HEAT OF CHARGING A CLOCK NET WITH A LINEAR SUPPLY RAMP

1. Premises and result

A clock net is modelled as one capacitance C, charged through one series resistance R. Premises:

(a) C and R are positive constants. They depend neither on voltage nor on the temperature rise caused by the heat.
(b) C is lossless. There is no leakage path and no inductance.
(c) The net is uncharged at t = 0.
(d) An ideal source drives the series circuit. Its voltage v_s rises linearly from 0 to V in the ramp duration t_r, then stays at V:

v_s(t) = V t/t_r for 0 ≤ t ≤ t_r,
v_s(t) = V for t ≥ t_r.

Conventions: v is the voltage on C. The current i is positive when it charges C. "Heat" means the energy dissipated in R from the start of the ramp until the net has settled, that is, for t from 0 to ∞. Heat produced inside the equipment that generates the ramp is counted separately, in section 10.

Abbreviations:

τ = RC, a = t_r/τ, x = e^(−a).

Result to be derived:

E = C V² (τ/t_r) [1 − (τ/t_r)(1 − e^(−t_r/τ))].

Its limits are C V²/2 for a step (t_r → 0) and C V² τ/t_r to leading order for a slow ramp (t_r/τ → ∞).

2. Equation for the lag

The voltage across R is the lag of the net behind the source:

u = v_s − v. (1)

Ohm's law gives i = u/R. The capacitor law gives i = C dv/dt. Equating the two currents:

dv/dt = u/(RC) = u/τ. (2)

Differentiate (1) and insert (2):

du/dt + u/τ = dv_s/dt. (3)

The lag is thus driven by the slope of the source voltage. The slope is V/t_r during the ramp and 0 afterwards.

The power dissipated in R is

p = u i = u²/R. (4)

The heat follows once u is known in both intervals.

3. Lag during the ramp

For 0 ≤ t ≤ t_r, equation (3) reads

du/dt + u/τ = V/t_r.

Multiply by e^(t/τ). The left side becomes a total derivative:

d/dt [u e^(t/τ)] = (V/t_r) e^(t/τ).

At t = 0 both v_s and v vanish, so u(0) = 0. Integrate from 0 to t:

u e^(t/τ) = (Vτ/t_r)(e^(t/τ) − 1).

Hence

u(t) = (Vτ/t_r)(1 − e^(−t/τ)) = (V/a)(1 − e^(−t/τ)). (5)

The lag rises from zero towards the plateau V/a. At the end of the ramp it has the value

u_r = (V/a)(1 − x). (6)

The corresponding current is i = (CV/t_r)(1 − e^(−t/τ)), because τ/R = C. Its plateau CV/t_r is the current that would carry the full charge CV in the time t_r.

4. Heat during the ramp

Insert (5) into (4) and integrate:

E_ramp = (V²/(R a²)) ∫[0→t_r] (1 − e^(−t/τ))² dt.

Expand the square:

(1 − e^(−t/τ))² = 1 − 2e^(−t/τ) + e^(−2t/τ).

The three integrals are

∫[0→t_r] 1 dt = t_r = aτ,
∫[0→t_r] e^(−t/τ) dt = τ(1 − x),
∫[0→t_r] e^(−2t/τ) dt = (τ/2)(1 − x²).

The common factor is V²τ/R = C V². Therefore

E_ramp = (C V²/a²) [a − 2(1 − x) + (1 − x²)/2]. (7)

5. Heat after the ramp

At t = t_r the net has not yet reached V: by (6) the lag u_r is positive. The remaining charge C u_r still flows through R, and its heat belongs to the charging event.

The source voltage is continuous at t_r. The capacitor voltage is continuous because the current is finite. So u is continuous, and the hold interval starts with u = u_r.

Let s = t − t_r. With dv_s/dt = 0, equation (3) becomes du/ds = −u/τ, so

u = u_r e^(−s/τ). (8)

The heat of the hold interval is

E_hold = (u_r²/R) ∫[0→∞] e^(−2s/τ) ds = u_r² τ/(2R) = C u_r²/2.

Insert (6):

E_hold = (C V²/a²) (1 − x)²/2. (9)

6. Total heat

Add (7) and (9). The two terms with a factor 1/2 combine as follows:

(1 − x²)/2 + (1 − x)²/2
= (1 − x)[(1 + x) + (1 − x)]/2
= 1 − x.

The bracket of the sum is then

a − 2(1 − x) + (1 − x) = a − (1 − x).

So

E = (C V²/a²) [a − 1 + e^(−a)]. (10)

Take one factor a out of the bracket and restore a = t_r/τ:

E = C V² (τ/t_r) [1 − (τ/t_r)(1 − e^(−t_r/τ))]. (11)

This is the stated result. It contains the heat of both intervals.

7. Check by energy balance

The same heat follows without integrating u². The source delivers the work W = ∫ v_s i dt. Of this work, C V²/2 is stored in C at the end. By premises (a) and (b) the rest is dissipated in R:

E = W − C V²/2. (12)

Work during the ramp:

W_ramp = ∫[0→t_r] (V t/t_r)(CV/t_r)(1 − e^(−t/τ)) dt.

Integration by parts gives

∫[0→t_r] t e^(−t/τ) dt = τ² [1 − (1 + a)x].

Together with ∫[0→t_r] t dt = t_r²/2 this yields

W_ramp = C V² {1/2 − [1 − (1 + a)x]/a²}.

Work during the hold: the source stays at V and supplies the missing charge C u_r, so

W_hold = V C u_r = C V² (1 − x)/a.

Insert both into (12). The halves cancel:

E = (C V²/a²) [a(1 − x) − 1 + (1 + a)x]
= (C V²/a²) [a − 1 + x].

This agrees with (10).

8. Limits, bounds and trends

Write E = C V² g(a), with

g(a) = (a − 1 + e^(−a))/a². (13)

An integral form makes its properties visible:

g(a) = ∫[0→1] (1 − s) e^(−as) ds. (14)

Here s is a pure number. To prove (14), integrate by parts. The boundary term is 1/a, and the remaining integral is −(1/a)∫[0→1] e^(−as) ds = −(1 − e^(−a))/a². Their sum is (13).

Step limit. For a → 0 the exponential in (14) tends to 1 uniformly on 0 ≤ s ≤ 1. Hence

g → ∫[0→1] (1 − s) ds = 1/2, and E → C V²/2.

A direct calculation confirms this. For an ideal step the initial lag is V and decays as V e^(−t/τ). Its heat is V²τ/(2R) = C V²/2. The resistance cancels: a larger R lowers the initial power and lengthens the decay in the same proportion.

First correction to the step. For as > 0, e^(−as) > 1 − as. Insert this into (14) and use ∫[0→1] s(1 − s) ds = 1/6:

1/2 − a/6 < g(a) < 1/2 for a > 0. (15)

Slow limit. From (13), g = 1/a − (1 − e^(−a))/a². Since 0 < 1 − e^(−a) < 1 for a > 0,

1/a − 1/a² < g(a) < 1/a. (16)

Multiply by a: the product a g lies between 1 − 1/a and 1. It therefore tends to 1 for a → ∞, and

E ≈ C V² τ/t_r = R C² V²/t_r for t_r ≫ τ.

By (16) this slow-ramp expression lies above E for every finite positive a. The difference, divided by the slow-ramp expression, is (1 − e^(−a))/a, which is less than τ/t_r.

Trend with ramp duration. Differentiate (14) with respect to a:

dg/da = −∫[0→1] s(1 − s) e^(−as) ds < 0.

At fixed C, R and V, a longer ramp thus gives less heat.

Trend with resistance. At fixed C, V and t_r, a larger R gives a smaller a and hence a larger g. The heat rises with R. It tends to 0 for R → 0 and to C V²/2 for R → ∞. For a ramp of nonzero duration, the cancellation of R found for the step no longer holds.

Sufficient ramp duration. Suppose the heat is to be at most a fraction η of the step heat, with 0 < η ≤ 1. The condition is g ≤ η/2. By (16) it is met if 1/a ≤ η/2, that is, if

t_r ≥ 2τ/η. (17)

9. When and where the heat appears

Peak power. By (5) the lag rises throughout the ramp. By (8) it falls throughout the hold. The power u²/R therefore peaks at t = t_r:

p_max = u_r²/R = (V²/R) [(1 − e^(−a))/a]². (18)

Division between ramp and hold. The inequality 1 − e^(−y) ≤ y for y ≥ 0, applied to (5), gives u ≤ V t/t_r during the ramp. Consequently

E_ramp ≤ (V²/R) ∫[0→t_r] (t/t_r)² dt = V² t_r/(3R) = C V² a/3.

This bound vanishes for a → 0, so in the step limit all the heat falls in the hold interval. For a → ∞, (9) gives E_hold ≈ C V²/(2a²), while E ≈ C V²/a. The hold share E_hold/E then tends to zero as 1/(2a).

Hold of finite length. If the hold has lasted for a time t_h, the heat still to come follows from (8):

E_rest = (u_r²/R) ∫[t_h→∞] e^(−2s/τ) ds = E_hold e^(−2t_h/τ). (19)

Division between driver and wire. Let R = R_d + R_w, with a driver part R_d and a wire part R_w in series. Both carry the same current i. Their heats are R_d ∫ i² dt and R_w ∫ i² dt, so

E_d = E R_d/R, E_w = E R_w/R. (20)

The ratio of the two heats equals the ratio of the resistances for every ramp duration. Their sum changes with the ramp duration through g(a).

10. Return ramp and source of the ramp

Return ramp. Let the source move linearly from V₀ to V₁ in the time t_r, starting with the net settled at V₀. The initial lag is again zero, and the slope in (3) is (V₁ − V₀)/t_r. Equations (5) to (11) hold with V replaced by V₁ − V₀. The heat contains the square of this swing:

E = C (V₁ − V₀)² g(a).

A return from V to 0 in the same time t_r therefore produces the same heat as the charging ramp. For a full cycle in which the net settles before each ramp,

E_cycle = 2E. (21)

The stored energy is the same at the start and end of the cycle, so the net work of the source is also 2E. On the return ramp its work is E − C V²/2. This is negative because g < 1/2: the source takes energy back. Result (21) for the heat in R requires a source that holds the prescribed voltage for either sign of the current.

Ramp made from a fixed rail. Now let the charging ramp be produced from a constant rail V by a dissipative series element. The element carries the current i, stores no energy, and drops the voltage V − v_s. The rail supplies the charge CV at the voltage V, hence the energy C V². The heat in the element is

E_el = ∫ (V − v_s) i dt = C V² − W.

With W = E + C V²/2 from (12),

E_el = C V²/2 − E. (22)

The element and R together dissipate C V²/2, whatever the ramp duration. In this arrangement a slow ramp moves heat from R into the series element and leaves the sum unchanged. A source that supplies the charge at the ramp voltage without this series drop avoids the heat E_el.

11. Numerical illustration: global clock net

Conditions: C = 100 pF, V = 0.8 V, t_r = 200 ps, followed by a hold. The model resistances are assumed: R_d = 0.3 Ω for the driver and R_w = 0.2 Ω for the wiring. The numbers below are those of this lumped model.

Time constant:
R = R_d + R_w = 0.500 Ω
τ = RC = 50 ps
a = t_r/τ = 4

Heat of one charging event, from (11):
C V² = 64 pJ
g(a) = 0.189
E = 12.1 pJ

Comparison with the two limiting expressions:
step, C V²/2 = 32 pJ
slow ramp, C V² τ/t_r = 16 pJ

The ramp produces 37.7 percent of the step heat. The slow-ramp expression lies above E, as (16) requires.

The heat E of one charging event is plotted against the ramp duration t_r, together with the two limiting expressions, for fixed C = 100 pF, V = 0.8 V and R = 0.500 Ω. It stays close to the step value for short ramps and approaches the slow-ramp expression for long ones. The two limiting expressions cross at t_r = 2τ = 100 ps, where E lies clearly below both.

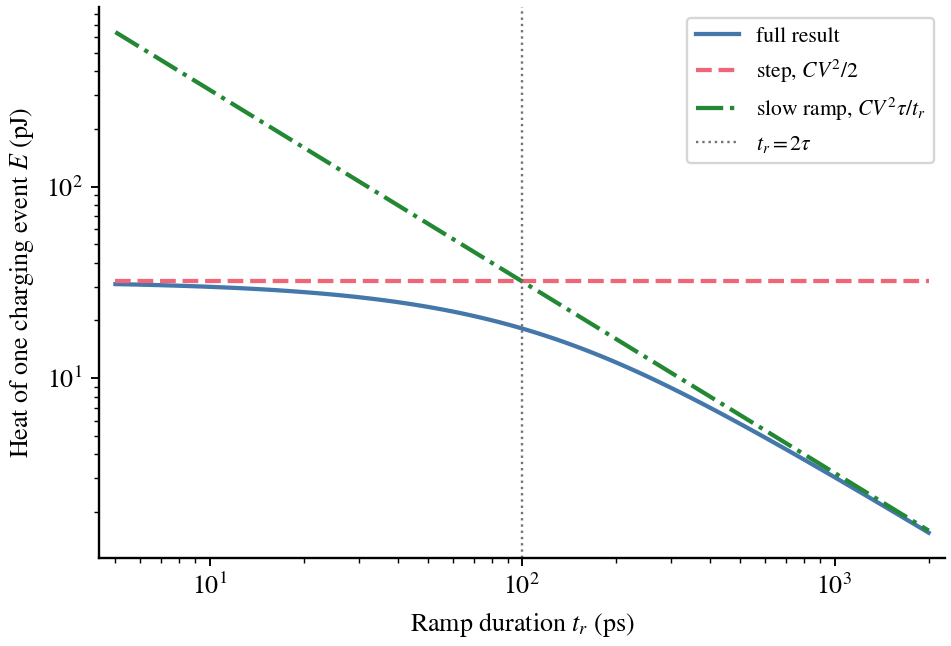

Time course, from (7), (9) and (18):
heat during the ramp = 10.1 pJ
heat after the ramp = 1.93 pJ
peak power = 77.1 mW

After a hold of 150 ps, equation (19) leaves 4.78 fJ still to be released.

Division by (20):
driver = 7.24 pJ
wiring = 4.83 pJ

If a dissipative series element forms this ramp from a fixed rail, (22) assigns it a further 19.9 pJ. The total is then the step heat, 32 pJ. With an ideal ramp source, the heat of charging this clock net is E = 12.1 pJ.